# Misfit relief by 60° dislocations on (001): solution key

**Problem.** A film (relaxed lattice parameter $a_f$) lies under tension on a rigid, relaxed buffer ($a_s>a_f$). Two orthogonal arrays of 60° dislocations, each of mean spacing $p$, lie in the (001) interface. Find the residual strain, its limits and crossovers, and the spacing for full relaxation.

**Conventions.** The misfit is $f=(a_s-a_f)/a_f$. The mean film strain $\varepsilon$ refers to the relaxed film and is positive in tension. Lengths $p$ and $b=a_s/\sqrt2$ are measured in the buffer lattice. Burgers components other than the misfit-relieving one alternate in sign and average to zero.

## (a) Relieving component

Take the line along $[1\bar10]$ and $\mathbf b=\tfrac{a_s}{2}[101]$. The component in the interface and normal to the line is

$$\beta=\mathbf b\cdot\frac{[110]}{\sqrt2}=\frac{a_s}{2\sqrt2}=\frac b2 .$$

A pure edge dislocation with $\mathbf b=\tfrac{a_s}{2}[110]$ has $\beta=b$. Each array relieves the strain across its own lines, so both directions obey the same equation.

## (b) Dimensional analysis and plane count

The lengths $\beta$, $p$ and the number $f$ give $\varepsilon=F(f,\eta)$ with $\eta=\beta/p$.

The (220) planes of the buffer are $b/2$ apart. Per 60° dislocation, $N=p/\beta$ buffer planes face $N+1$ film planes:

$$(N+1)(1+\varepsilon)=N(1+f)\;\Rightarrow\;\varepsilon=\frac{f-\eta}{1+\eta}.$$

An edge dislocation adds two planes, which gives the same formula with $\beta=b$. The relief is

$$f-\varepsilon=\frac{\eta(1+f)}{1+\eta}\simeq\frac{b}{2p}\qquad(f,\eta\ll1).$$

Setting $\varepsilon=0$ gives

$$\boxed{p_0=\frac{b}{2f}}$$

for 60° dislocations and $b/f$ for edge dislocations: **half the edge spacing**.

## (c) Regimes and crossovers

| Regime | Strain with leading correction |
|---|---|
| $p\gg p_0$ | $\varepsilon\simeq f-(1+f)\eta$ |
| $p=p_0(1+u)$, $\lvert u\rvert\ll1$ | $\varepsilon\simeq fu/(1+f)$ |
| $\beta\ll p$, $f\to0$ | $\varepsilon\simeq-\eta+\eta^2$ |

- **Spacing.** Half the misfit is relieved at $p=(2+f)p_0$. The strain changes sign at $p_0$ and reaches $-f$ at $p=(1-f)p_0/2$.
- **Misfit at fixed $\eta$.** Since $\varepsilon=-\eta/(1+\eta)+f/(1+\eta)$, the first term dominates for $f\ll\eta$ and the second for $f\gg\eta$. The crossover is $f=\eta$.
- **Burgers vector at fixed $p$ and $f$.** The crossover is $b=2fp$; a smaller $b$ leaves tension, a larger one compression.
- **Reference lattice.** With $b_f=a_f/\sqrt2$, $p_0=b_f/(2f)+b_f/2$. The second term is a fraction $f$ of the first; they would be equal at $f=1$.

## (d) Numbers

The model represents tensile Si on relaxed Si$_{1-x}$Ge$_x$ with $x=$ 0.3. Assumed are $a_f=$ 0.54 nm and $f=\kappa x$ with $\kappa=$ 0.04. The results belong to this model.

| Quantity | Value |
|---|---|
| Misfit $f$ | 1.20 % |
| $b$ | 0.386 nm |
| $p_0$, 60° | 16.1 nm |
| $p_0$, edge | 32.2 nm |
| Spacing for half relief, 60° | 32.4 nm |

For a 60° array with $p=$ 100 nm, $\varepsilon=$ 1.00 %, so 16.3 % of the misfit is relieved. The same spacing would relax the film fully at $f=b_f/(2p-b_f)$, that is, at $x=$ 0.0478.

The plot below shows the residual strain $\varepsilon$ against the mean spacing $p$ for 60° and edge dislocations, with the composition held at $x=$ 0.3. Each curve passes from compression to tension at its full-relaxation spacing, 16.1 nm for 60° and 32.2 nm for edge dislocations, and approaches the misfit $f$ at large $p$. At equal spacing the edge array always relieves more strain.

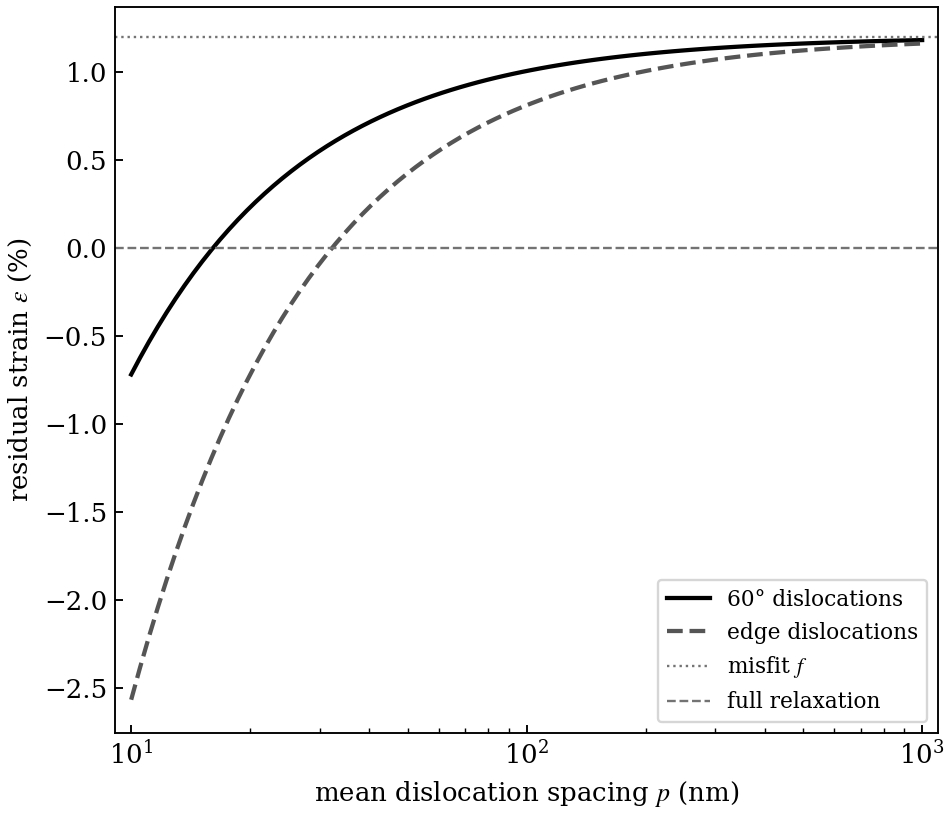

